## Volume change of a finite body containing a centre of dilatation

A point defect that pushes its neighbours outward equally in all directions is modelled by a centre of dilatation. In an unbounded medium its displacement carries the volume $4\pi C$ through every closed surface around it. In a finite body with a free surface, the total volume change is larger by a factor $\gamma$ that depends on Poisson's ratio alone. This section derives that factor for a body of any shape and any position of the defect inside it.

### 1. Premises and conventions

1. The body is homogeneous, isotropic and linearly elastic, with bulk modulus $\kappa>0$ and shear modulus $\mu>0$. Strains are small. It occupies a bounded region $V$ enclosed by one closed surface $S$, smooth enough for the divergence theorem, with outward unit normal $\mathbf n$.
2. The defect is a point source at the origin, inside $V$. In an unbounded medium it produces
$$\mathbf u^\infty = C\,\frac{\mathbf r}{r^3},$$
where $C$ has the dimension of volume and $C>0$ means outward displacement.
3. The surface $S$ is free of traction, and no body force acts away from the defect.
4. Repeated indices are summed, and tensile stress is positive. With $e_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, Hooke's law reads
$$\sigma_{ij}=\kappa e_{kk}\delta_{ij}+2\mu\left(e_{ij}-\tfrac13 e_{kk}\delta_{ij}\right),\qquad \sigma_{ii}=3\kappa e_{kk}. \tag{1}$$
5. The volume change is that of the region enclosed by the outer surface, to first order in the displacement:
$$\Delta V=\oint_S \mathbf u\cdot\mathbf n\,dS. \tag{2}$$

### 2. The field in an unbounded medium

Differentiating $u_i^\infty=Cx_i/r^3$ for $r>0$ gives
$$e_{ij}^\infty=C\left(\frac{\delta_{ij}}{r^3}-\frac{3x_ix_j}{r^5}\right). \tag{3}$$
The trace is $C(3/r^3-3/r^3)=0$. The field therefore has no local dilatation away from the origin, and Eq. (1) reduces to $\sigma_{ij}^\infty=2\mu e_{ij}^\infty$.

This field is in equilibrium for $r>0$. Since $\mathbf u^\infty=-C\nabla(1/r)$ and $1/r$ is harmonic there, each component of $\mathbf u^\infty$ is harmonic too. Both terms of the Navier equation,
$$\mu\nabla^2\mathbf u+\left(\kappa+\tfrac13\mu\right)\nabla(\nabla\cdot\mathbf u)=0,$$
then vanish.

The flux of $\mathbf u^\infty$ through $S$ follows from the divergence theorem in the region between $S$ and a small sphere around the origin. The divergence is zero in that region, so the flux through $S$ equals the flux through the sphere:
$$\oint_S\mathbf u^\infty\cdot\mathbf n\,dS=C\oint_S\frac{\mathbf r\cdot\mathbf n}{r^3}\,dS=4\pi C. \tag{4}$$
This holds for every shape of $S$ and every interior position of the defect.

### 3. The image field

The stress $\sigma_{ij}^\infty$ leaves a traction $\sigma_{ij}^\infty n_j$ on $S$, which the traction-free condition forbids. Write
$$\mathbf u=\mathbf u^\infty+\mathbf u^{\rm im},$$
where the image field $\mathbf u^{\rm im}$ is regular throughout $V$ and satisfies
$$\partial_j\sigma_{ij}^{\rm im}=0\ \text{ in }V,\qquad \sigma_{ij}^{\rm im}n_j=-\sigma_{ij}^\infty n_j\ \text{ on }S. \tag{5}$$

A traction problem of this kind has a solution if the prescribed tractions exert no net force and no net moment. Because $\sigma_{ij}^\infty$ is symmetric and in equilibrium for $r>0$, its resultant force and moment on $S$ equal those on a small sphere around the origin. On that sphere $n_j=x_j/r$, and Eq. (3) gives the traction
$$\sigma_{ij}^\infty n_j=-\frac{4\mu C}{r^3}\,\frac{x_i}{r}.$$
It is radial and uniform in magnitude, so its force and its moment both vanish.

The solution is unique up to an infinitesimal rigid motion. Such a motion has zero divergence and leaves $\Delta V$ unchanged.

### 4. Volume change due to the image field

The image field is regular, so the divergence theorem and the trace in Eq. (1) give
$$\Delta V^{\rm im}=\oint_S\mathbf u^{\rm im}\cdot\mathbf n\,dS=\int_V e_{kk}^{\rm im}\,dV=\frac1{3\kappa}\int_V\sigma_{ii}^{\rm im}\,dV. \tag{6}$$

The last integral can be found without solving for the image field. Equilibrium implies
$$\partial_j\left(x_i\sigma_{ij}^{\rm im}\right)=\delta_{ij}\sigma_{ij}^{\rm im}+x_i\,\partial_j\sigma_{ij}^{\rm im}=\sigma_{ii}^{\rm im}.$$
Integrating over $V$ and inserting the boundary condition (5),
$$\int_V\sigma_{ii}^{\rm im}\,dV=\oint_S x_i\sigma_{ij}^{\rm im}n_j\,dS=-\oint_S x_i\sigma_{ij}^\infty n_j\,dS. \tag{7}$$

The integrand on the right is known from Eq. (3):
$$x_i\sigma_{ij}^\infty=2\mu C\left(\frac{x_j}{r^3}-\frac{3r^2x_j}{r^5}\right)=-4\mu C\,\frac{x_j}{r^3}. \tag{8}$$
It is proportional to the displacement field itself, so its surface integral is again fixed by Eq. (4):
$$\oint_S x_i\sigma_{ij}^\infty n_j\,dS=-16\pi\mu C. \tag{9}$$
Combining Eqs. (6), (7) and (9),
$$\Delta V^{\rm im}=\frac{16\pi\mu C}{3\kappa}=\frac{4\mu}{3\kappa}\,4\pi C. \tag{10}$$

The sign has a direct reading. For $C>0$ the unbounded medium outside $S$ would exert a net inward push on the body, in the sense of the negative integral (9). Removing that push lets the body expand.

### 5. The image factor

Adding Eqs. (4) and (10) gives the total volume change:
$$\boxed{\Delta V=\gamma\,4\pi C,\qquad \gamma=1+\frac{4\mu}{3\kappa}} \tag{11}$$

To express $\gamma$ through Poisson's ratio $\nu$, use the isotropic relation $\kappa=2\mu(1+\nu)/[3(1-2\nu)]$. Then
$$\frac{4\mu}{3\kappa}=\frac{2(1-2\nu)}{1+\nu},\qquad \gamma=\frac{1+\nu+2-4\nu}{1+\nu}=\frac{3(1-\nu)}{1+\nu}. \tag{12}$$
The factor falls as $\nu$ rises, because $d\gamma/d\nu=-6/(1+\nu)^2$. It equals 3 at $\nu=0$ and tends to 1 as $\nu\to\tfrac12$. The image part exceeds the direct part when $\gamma>2$, which by Eq. (12) means $\nu<\tfrac15$.

Adding the direct and image parts, as in Eq. (11), is shown here as a function of Poisson's ratio, with all volumes in units of $4\pi C$. The direct part stays constant, so the whole fall of $\gamma$ comes from the image part. The image part crosses the direct part at $\nu=\tfrac15$ and vanishes at the incompressible limit $\nu=\tfrac12$.

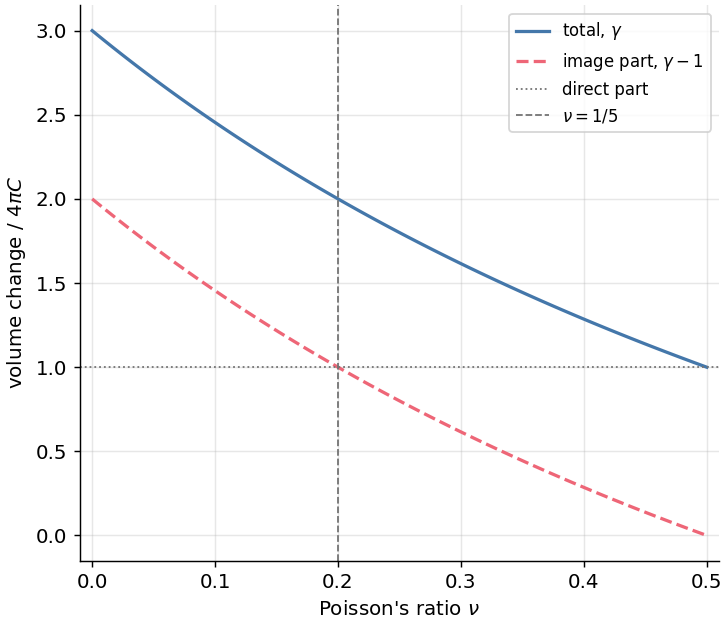

**Where the dilatation resides.** Away from the origin $e_{kk}^\infty=0$, so the local dilatation of the matrix is $e_{kk}^{\rm im}$. Its integral over the body is
$$\int_V e_{kk}^{\rm im}\,dV=(\gamma-1)\,4\pi C.$$
This part is a true dilatation of the matrix. The direct part $4\pi C$ is volume inserted at the source and carried outward by a field that shears the matrix without dilating it.

### 6. Two checks

**Concentric sphere.** Let the defect sit at the centre of a sphere of radius $R$. By symmetry the regular image field is $u_r^{\rm im}=\alpha r$, with uniform dilatation $3\alpha$ and radial stress $3\kappa\alpha$. The radial stress of the direct field is $-4\mu C/r^3$. A free surface requires
$$-\frac{4\mu C}{R^3}+3\kappa\alpha=0,\qquad \alpha=\frac{4\mu C}{3\kappa R^3}.$$
Hence
$$\Delta V=4\pi R^2\left(\frac C{R^2}+\alpha R\right)=4\pi C\left(1+\frac{4\mu}{3\kappa}\right),$$
in agreement with Eq. (11).

**Dipole strength.** The same source can be described by the body force $f_i=-P\,\partial_i\delta(\mathbf r)$, where $P$ is an energy. In the unbounded medium set $\mathbf u^\infty=\nabla\varphi$. The Navier equation with this force becomes
$$\left(\kappa+\tfrac43\mu\right)\nabla(\nabla^2\varphi)=P\,\nabla\delta(\mathbf r).$$
The decaying solution is $\varphi=-P/[4\pi(\kappa+\tfrac43\mu)r]$, so that
$$4\pi C=\frac{P}{\kappa+\tfrac43\mu}. \tag{13}$$
Multiplying by $\gamma=(\kappa+\tfrac43\mu)/\kappa$ gives
$$\Delta V=\frac{P}{\kappa}. \tag{14}$$

Equation (14) also follows without the image field. In the free body the total stress obeys $\partial_j\sigma_{ij}=-f_i$ and has no surface traction. Integrating $\partial_j(x_i\sigma_{ij})$ over $V$ therefore gives
$$\int_V\sigma_{ii}\,dV=\int_V x_if_i\,dV=-P\int_V x_i\,\partial_i\delta(\mathbf r)\,dV=3P.$$
Division by $3\kappa$ yields $\Delta V=P/\kappa$. The shear modulus enters the relation between $P$ and $C$, but cancels from the relation between $P$ and $\Delta V$.

### 7. Illustration: a model of substitutional boron in diamond

The compiled elastic constants of diamond at 300 K (Ioffe Institute) are $C_{11}=$ 1079 GPa, $C_{12}=$ 124 GPa and $C_{44}=$ 578 GPa. The crystal is replaced by an isotropic medium with the cubic bulk modulus and the Voigt average of the shear modulus:
$$\kappa=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$
These give $\kappa=$ 442 GPa, $\mu=$ 538 GPa and $\nu=$ 0.0674. Equation (11) then yields $\gamma=$ 2.62.

The boron atom is modelled as a centre of dilatation. Its strength is set by an assumed outward displacement $u_0=$ 0.005 Å at an assumed distance $r_0=$ 5 Å, both referring to the field in the unbounded medium. Since $u_0=C/r_0^2$, the direct volume is
$$4\pi C=4\pi u_0r_0^2,$$
which equals 1.57 Å³. The free surface adds $(\gamma-1)4\pi C=$ 2.55 Å³, and the total volume change per boron atom is
$$\Delta V=\gamma\,4\pi u_0r_0^2,$$
or 4.12 Å³. The image part is the larger of the two, as it must be for $\nu<\tfrac15$. By Eq. (14) the corresponding dipole strength is $P=\kappa\,\Delta V=$ 11.4 eV.

Now let the body contain $n=$ 10²⁰ such atoms per cm³, with the elastic constants taken as unchanged. In linear elasticity the fields superpose, and each atom contributes the same $\Delta V$ wherever it sits. The fractional volume change is therefore
$$\frac{\Delta V_{\rm tot}}V=n\,\Delta V,$$
which equals 4.12 × 10⁻⁴. Omitting the image field would give 1.57 × 10⁻⁴, smaller by the factor $\gamma$. These volumes and the dipole strength are results of the model, since they rest on the assumed displacement.